## The Rushbrooke inequality from the concavity of the Gibbs potential

### 1. Conventions and premises

Consider a magnet with temperature $T>0$, magnetisation $M$ and conjugate field $H$. Extensive quantities are taken per lattice site. The field is scaled so that $HM$ is an energy, which absorbs the site moment and the vacuum permeability into $H$. The internal energy $U$ excludes the coupling to the field.

The derivation uses three premises.

**P1 (minimum principle).** Each trial state $x$ of the system has an energy $U_x$, an entropy $S_x$ and a magnetisation $M_x$ that do not depend on the imposed $T$ and $H$. The equilibrium state at $(T,H)$ minimises $U_x-TS_x-HM_x$, and the minimum is the Gibbs potential:

$$G(T,H)=\min_x\,\bigl[U_x-TS_x-HM_x\bigr]. \tag{1}$$

**P2 (smoothness below the critical temperature).** For $0<T<T_c$ and $H>0$ the potential $G$ has continuous second derivatives. These derivatives, together with $S$ and $M$, extend continuously to $H\to0^+$. The isothermal susceptibility $\chi=(\partial M/\partial H)_T$ is positive, also in this limit. The spontaneous magnetisation $M_0(T)=M(T,0^+)$ is positive for $T<T_c$ and tends to zero as $T\to T_c^-$.

**P3 (exponents).** Let $t=1-T/T_c$. Write $C_0(T)$ and $\chi_0(T)$ for the limits of $C_H$ and $\chi$ as $H\to0^+$, and let $C_0$ be positive near $T_c$. The following limits exist and are finite:

$$\alpha'=-\lim_{t\to0^+}\frac{\ln C_0}{\ln t},\qquad
\beta=\lim_{t\to0^+}\frac{\ln M_0}{\ln t},\qquad
\gamma'=-\lim_{t\to0^+}\frac{\ln\chi_0}{\ln t}. \tag{2}$$

Each quantity under a logarithm is divided by a fixed unit. The choice of unit adds a constant to the numerator, and this constant drops out because $|\ln t|\to\infty$. The exponent $\alpha'$ refers to the whole heat capacity $C_0$, so a finite positive limit of $C_0$ and a logarithmic divergence both give $\alpha'=0$.

### 2. Concavity of $G$

For a fixed trial state $x$ the function

$$\Phi_x(T,H)=U_x-TS_x-HM_x$$

is affine in $(T,H)$. Take two points $p_1$ and $p_2$ in the $(T,H)$ plane and a number $0\le\lambda\le1$. Then

$$\Phi_x\bigl(\lambda p_1+(1-\lambda)p_2\bigr)=\lambda\Phi_x(p_1)+(1-\lambda)\Phi_x(p_2)\ \ge\ \lambda G(p_1)+(1-\lambda)G(p_2),$$

because $\Phi_x\ge G$ at every point by (1). The right-hand side does not depend on $x$. Minimising the left-hand side over $x$ therefore gives

$$G\bigl(\lambda p_1+(1-\lambda)p_2\bigr)\ \ge\ \lambda G(p_1)+(1-\lambda)G(p_2). \tag{3}$$

Thus $G$ is jointly concave in $T$ and $H$, and $-G$ is jointly convex.

The first derivatives follow from the same construction. Let $x$ be the equilibrium state at a point $p$ with $H>0$. The difference $\Phi_x-G$ is nonnegative everywhere and vanishes at $p$, so $p$ is a minimum of this difference and its gradient is zero there. Hence

$$\left(\frac{\partial G}{\partial T}\right)_H=-S,\qquad \left(\frac{\partial G}{\partial H}\right)_T=-M. \tag{4}$$

Differentiating once more, and using the equality of mixed derivatives, gives

$$-\frac{\partial^2G}{\partial T^2}=\frac{C_H}{T},\qquad
-\frac{\partial^2G}{\partial H^2}=\chi,\qquad
-\frac{\partial^2G}{\partial T\,\partial H}=\left(\frac{\partial M}{\partial T}\right)_H=\left(\frac{\partial S}{\partial H}\right)_T, \tag{5}$$

where $C_H=T(\partial S/\partial T)_H$.

A twice differentiable convex function has a nonnegative second derivative along every direction. Applied to $-G$ along the direction $(\delta T,\delta H)=(1,b)$, this statement reads

$$Q(b)=\frac{C_H}{T}+2b\left(\frac{\partial M}{\partial T}\right)_H+b^2\chi\ \ge\ 0\qquad\text{for all real } b. \tag{6}$$

### 3. The heat capacity at constant magnetisation

Because $\chi>0$, the implicit function theorem provides a path $H(T)$ of constant $M$ through each point with $H>0$. Along this path

$$0=dM=\left(\frac{\partial M}{\partial T}\right)_H dT+\chi\,dH,
\qquad\text{so}\qquad
\left(\frac{\partial H}{\partial T}\right)_M=-\frac{1}{\chi}\left(\frac{\partial M}{\partial T}\right)_H. \tag{7}$$

The chain rule for the entropy, with the Maxwell relation in (5), then gives

$$\left(\frac{\partial S}{\partial T}\right)_M
=\left(\frac{\partial S}{\partial T}\right)_H+\left(\frac{\partial S}{\partial H}\right)_T\left(\frac{\partial H}{\partial T}\right)_M
=\frac{C_H}{T}-\frac{1}{\chi}\left(\frac{\partial M}{\partial T}\right)_H^2 .$$

Multiplication by $T$ yields the difference of the two heat capacities:

$$C_H-C_M=\frac{T}{\chi}\left(\frac{\partial M}{\partial T}\right)_H^2,\qquad C_M=T\left(\frac{\partial S}{\partial T}\right)_M. \tag{8}$$

The sign of $C_M$ follows from concavity. Insert the slope of the constant-$M$ path, $b=-(\partial M/\partial T)_H/\chi$, into (6):

$$Q=\frac{C_H}{T}-\frac{1}{\chi}\left(\frac{\partial M}{\partial T}\right)_H^2=\frac{C_M}{T}\ \ge\ 0. \tag{9}$$

Therefore $C_M\ge0$, and (8) becomes

$$C_H\ \ge\ \frac{T}{\chi}\left(\frac{\partial M}{\partial T}\right)_H^2 . \tag{10}$$

### 4. The limit of zero field

Below $T_c$ the magnetisation has the limit $M_0>0$ as $H\to0^+$. If the energy is unchanged when all spins are reversed, the limit from the other side is $-M_0$, and $G$ has a kink at $H=0$. Inequality (10) is therefore carried to the coexistence line from the side $H>0$.

Let $0<T_1<T_2<T_c$. For $H>0$,

$$M(T_2,H)-M(T_1,H)=\int_{T_1}^{T_2}\left(\frac{\partial M}{\partial T}\right)_H dT .$$

By P2 the integrand extends to a continuous function on the closed rectangle $T_1\le T\le T_2$, $0\le H\le H_1$, for any $H_1>0$. A continuous function on a closed bounded rectangle is uniformly continuous, so the limit $H\to0^+$ may be taken under the integral. The result is

$$M_0(T_2)-M_0(T_1)=\int_{T_1}^{T_2}\left(\frac{\partial M}{\partial T}\right)_{H\to0^+}dT .$$

Differentiation with respect to $T_2$ shows that the limiting slope equals $dM_0/dT$. The same argument applied to $S$ and to $G$ gives

$$C_0=T\,\frac{dS(T,0^+)}{dT}=-T\,\frac{d^2G(T,0)}{dT^2}. \tag{11}$$

The limits of (8) and (10) are

$$C_0-C_{M,0}=\frac{T}{\chi_0}\left(\frac{dM_0}{dT}\right)^2,\qquad
\left(\frac{dM_0}{dT}\right)^2\le\frac{C_0\,\chi_0}{T}. \tag{12}$$

Here $C_{M,0}\ge0$ is the limit of $C_M$ from the single-phase side $H>0$.

### 5. The inequality between the exponents

The second relation in (12) bounds the slope of $M_0$. Integrating this bound up to $T_c$ gives a bound on $M_0$ itself, so no assumption about the exponent of the slope is needed.

Regard $M_0$ as a function of $t$, with $dT=-T_c\,dt$. For $T_c/2\le T<T_c$,

$$\left|\frac{dM_0}{dt}\right|=T_c\left|\frac{dM_0}{dT}\right|\le T_c\sqrt{\frac{C_0\chi_0}{T}}\le\sqrt{2T_c\,C_0\chi_0}. \tag{13}$$

Define $\omega=(\alpha'+\gamma')/2$. By (2), the ratio $\ln(C_0\chi_0)/\ln t$ tends to $-2\omega$. For every $\varepsilon>0$ and all sufficiently small $t$, the product $C_0\chi_0$ in fixed units is then at most $t^{-2\omega-2\varepsilon}$. Hence there is a constant $A>0$ with

$$\left|\frac{dM_0}{dt}\right|\le A\,t^{-\omega-\varepsilon}. \tag{14}$$

Two cases cover all values of $\omega$.

**Case $\omega\ge1$.** Then $\alpha'+\gamma'\ge2$. Since $M_0\to0$, both $\ln M_0$ and $\ln t$ are negative near $T_c$, so $\beta\ge0$. It follows that $\alpha'+2\beta+\gamma'\ge2$.

**Case $\omega<1$.** Choose $0<\varepsilon<1-\omega$, which makes the right-hand side of (14) integrable at $t=0$. Because $M_0$ vanishes as $t\to0^+$,

$$M_0(t)\le\int_0^t A\,y^{-\omega-\varepsilon}\,dy=\frac{A}{1-\omega-\varepsilon}\;t^{\,1-\omega-\varepsilon}. \tag{15}$$

Take logarithms and divide by $\ln t$. This number is negative, so the inequality reverses:

$$\frac{\ln M_0}{\ln t}\ \ge\ 1-\omega-\varepsilon+\frac{1}{\ln t}\,\ln\frac{A}{1-\omega-\varepsilon}.$$

In the limit $t\to0^+$ the last term vanishes, and $\beta\ge1-\omega-\varepsilon$. Since $\varepsilon$ can be made arbitrarily small, $\beta\ge1-\omega$.

Both cases give the **Rushbrooke inequality**

$$\boxed{\;\alpha'+2\beta+\gamma'\ \ge\ 2\;} \tag{16}$$

under premises P1 to P3.

### 6. A condition for equality

Suppose in addition that the slope of $M_0$ has the exponent obtained by differentiating a power law:

$$\lim_{t\to0^+}\frac{\ln|dM_0/dT|}{\ln t}=\beta-1. \tag{17}$$

Let $r=C_{M,0}/C_0$. Division of the first relation in (12) by $C_0$ gives

$$1-r=\frac{T}{C_0\,\chi_0}\left(\frac{dM_0}{dT}\right)^2. \tag{18}$$

Take the logarithm and divide by $\ln t$. The factor $T$ tends to the finite value $T_c$ and contributes nothing, so

$$\lim_{t\to0^+}\frac{\ln(1-r)}{\ln t}=2(\beta-1)+\alpha'+\gamma'=\Delta,\qquad \Delta=\alpha'+2\beta+\gamma'-2. \tag{19}$$

If $\Delta>0$, then $1-r\to0$, which means $C_{M,0}/C_0\to1$. The contrapositive is the condition sought: **if $C_{M,0}/C_0$ does not tend to 1, then $\Delta=0$ and (16) is an equality.**

The condition is sufficient. It is not necessary, because $1-r$ can vanish more slowly than every positive power of $t$, and then $\Delta=0$ together with $r\to1$. The two-dimensional Ising model realises this case.

### 7. Illustration: a two-dimensional Ising layer

**The model.** Consider a model magnetic monolayer for a two-dimensional channel. Spins $s_i=\pm1$ occupy a square lattice and have the energy

$$-J\sum_{\langle ij\rangle}s_is_j-H\sum_i s_i ,$$

where the first sum runs over nearest-neighbour pairs. The coupling is assumed to be $J=$ 5 meV. The magnetisation $M=\langle s_i\rangle$ is dimensionless, and $\chi$ is an inverse energy. Premises P1 and P2 are taken to hold for the infinite layer.

With $K=J/(k_BT)$ and $\theta$ defined by $K=\theta/2$, the critical point lies at $\sinh\theta=1$, or $K_c=\tfrac12\ln(1+\sqrt2)$. The assumed coupling gives $T_c=J/(k_BK_c)=$ 132 K.

**Magnetisation.** Yang's result for the spontaneous magnetisation is

$$M_0=\bigl(1-\sinh^{-4}\theta\bigr)^{1/8}. \tag{20}$$

Since $T\,dK/dT=-K$, its logarithmic temperature derivative is

$$D=T\,\frac{dM_0}{dT}=-K\,\frac{dM_0}{dK}=-\frac{K\cosh\theta}{M_0^{7}\,\sinh^{5}\theta}. \tag{21}$$

**Heat capacity.** Define

$$k=\frac{2\sinh\theta}{\cosh^2\theta},\qquad w=2\tanh^2\theta-1,\qquad k^2+w^2=1,$$

and let $\mathcal K$ and $\mathcal E$ be the complete elliptic integrals of the first and second kind with modulus $k$. Onsager's zero-field energy per site is

$$u=-J\coth\theta\left[1+\frac{2}{\pi}\,w\,\mathcal K\right]. \tag{22}$$

The heat capacity is $C_0=du/dT=-k_BK^2\,d(u/J)/dK$. The derivatives needed are

$$\frac{dw}{dK}=\frac{8\tanh\theta}{\cosh^2\theta},\qquad
\frac{dk}{dK}=-2kw\coth\theta,\qquad
\frac{d\mathcal K}{dk}=\frac{\mathcal E}{k\,w^2}-\frac{\mathcal K}{k}.$$

They combine to

$$\frac{d(w\mathcal K)}{dK}=2\coth\theta\,\bigl[(k^2+w^2)\mathcal K-\mathcal E\bigr]=2\coth\theta\,(\mathcal K-\mathcal E),$$

where $4\tanh^2\theta/\cosh^2\theta=k^2$ was used. With $d\coth\theta/dK=-2/\sinh^2\theta$ the result is

$$\frac{C_0}{k_B}=\frac4\pi\,(K\coth\theta)^2\left[\mathcal K-\mathcal E-\frac{1}{\cosh^2\theta}\left(\frac\pi2+w\mathcal K\right)\right]. \tag{23}$$

**Exponents.** Near $T_c$ one has $K-K_c\simeq K_ct$. Expansion of (20) and (21) gives

$$M_0\simeq B\,t^{1/8},\qquad D\simeq-\frac B8\,t^{-7/8},\qquad B=(8\sqrt2\,K_c)^{1/8}.$$

In (23), $w\simeq2\sqrt2\,K_ct$, $\mathcal K\simeq\ln(4/w)$ and $\mathcal E\to1$, so that

$$\frac{C_0}{k_B}\simeq a\left[\ln\frac{\sqrt2}{K_ct}-1-\frac\pi4\right],\qquad a=\frac{8K_c^2}{\pi}. \tag{24}$$

Hence $\beta=1/8$ and $\alpha'=0$, and (17) is satisfied. Inequality (16) then requires $\gamma'\ge7/4$.

**Numbers.** The second relation in (12) gives a lower bound on the susceptibility at each temperature:

$$\chi_0\ \ge\ \chi_b=\frac{T}{C_0}\left(\frac{dM_0}{dT}\right)^2=\frac{D^2}{k_BT\,(C_0/k_B)}. \tag{25}$$

Equations (20), (21), (23) and (25) give these values for the model layer:

| $t$ | $M_0$ | $C_0/k_B$ | $\chi_b$ in meV$^{-1}$ |
|---|---|---|---|
| 0.01 | 0.686 | 1.97 | 3.14 |
| 0.001 | 0.515 | 3.11 | 117 |
| 0.0001 | 0.387 | 4.25 | 4840 |

The mean slope of $\ln\chi_b$ against $\ln(1/t)$ is 1.57 between the first two rows and 1.62 between the last two. The slope rises but stays below $7/4$ in these intervals. By (24) and (25), $\chi_b$ varies as $t^{-7/4}/\ln(1/t)$ for $t\to0^+$, so its exponent in the sense of (2) is $7/4$.

The local slope of $\ln\chi_b$ against $\ln(1/t)$ climbs only slowly as $T_c$ is approached, and at $t=$ 1 × 10⁻⁵ it is still clearly below its limit $7/4$. The curve shows $-d\ln\chi_b/d\ln t$ for the bound (25), evaluated with the full expressions (21) and (23). The coupling $J$ only scales $\chi_b$ at fixed $t$ and drops out of the slope.

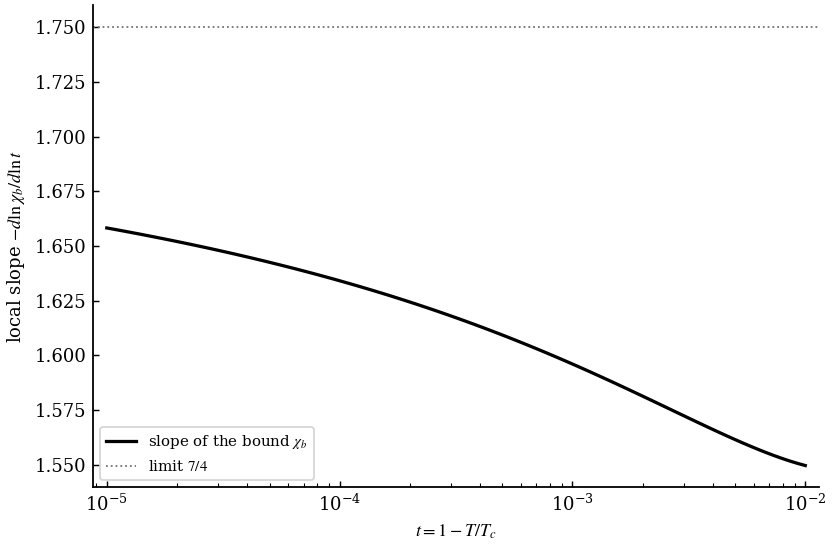

**Equality.** The zero-field susceptibility of this model obeys $k_BT\chi_0\simeq\Gamma\,t^{-7/4}$ with a constant $\Gamma>0$, a result of Wu, McCoy, Tracy and Barouch. Thus $\gamma'=7/4$ and

$$\Delta=\alpha'+2\beta+\gamma'-2=0+\frac14+\frac74-2=0 .$$

The inequality holds as an equality. The ratio of the heat capacities nevertheless tends to 1, since (18) becomes

$$1-\frac{C_{M,0}}{C_0}=\frac{D^2}{k_BT\chi_0\,(C_0/k_B)}\simeq\frac{(B/8)^2}{\Gamma\,a\,\ln(1/t)}\ \to\ 0 .$$

**Antiferromagnetic layer.** The same numbers apply when the coupling has the opposite sign. Reversing the spin variables on one of the two sublattices of the square lattice changes the sign of every nearest-neighbour product. It thereby maps the antiferromagnet onto the ferromagnet, with $M$ read as the staggered magnetisation and $H$ as the staggered field.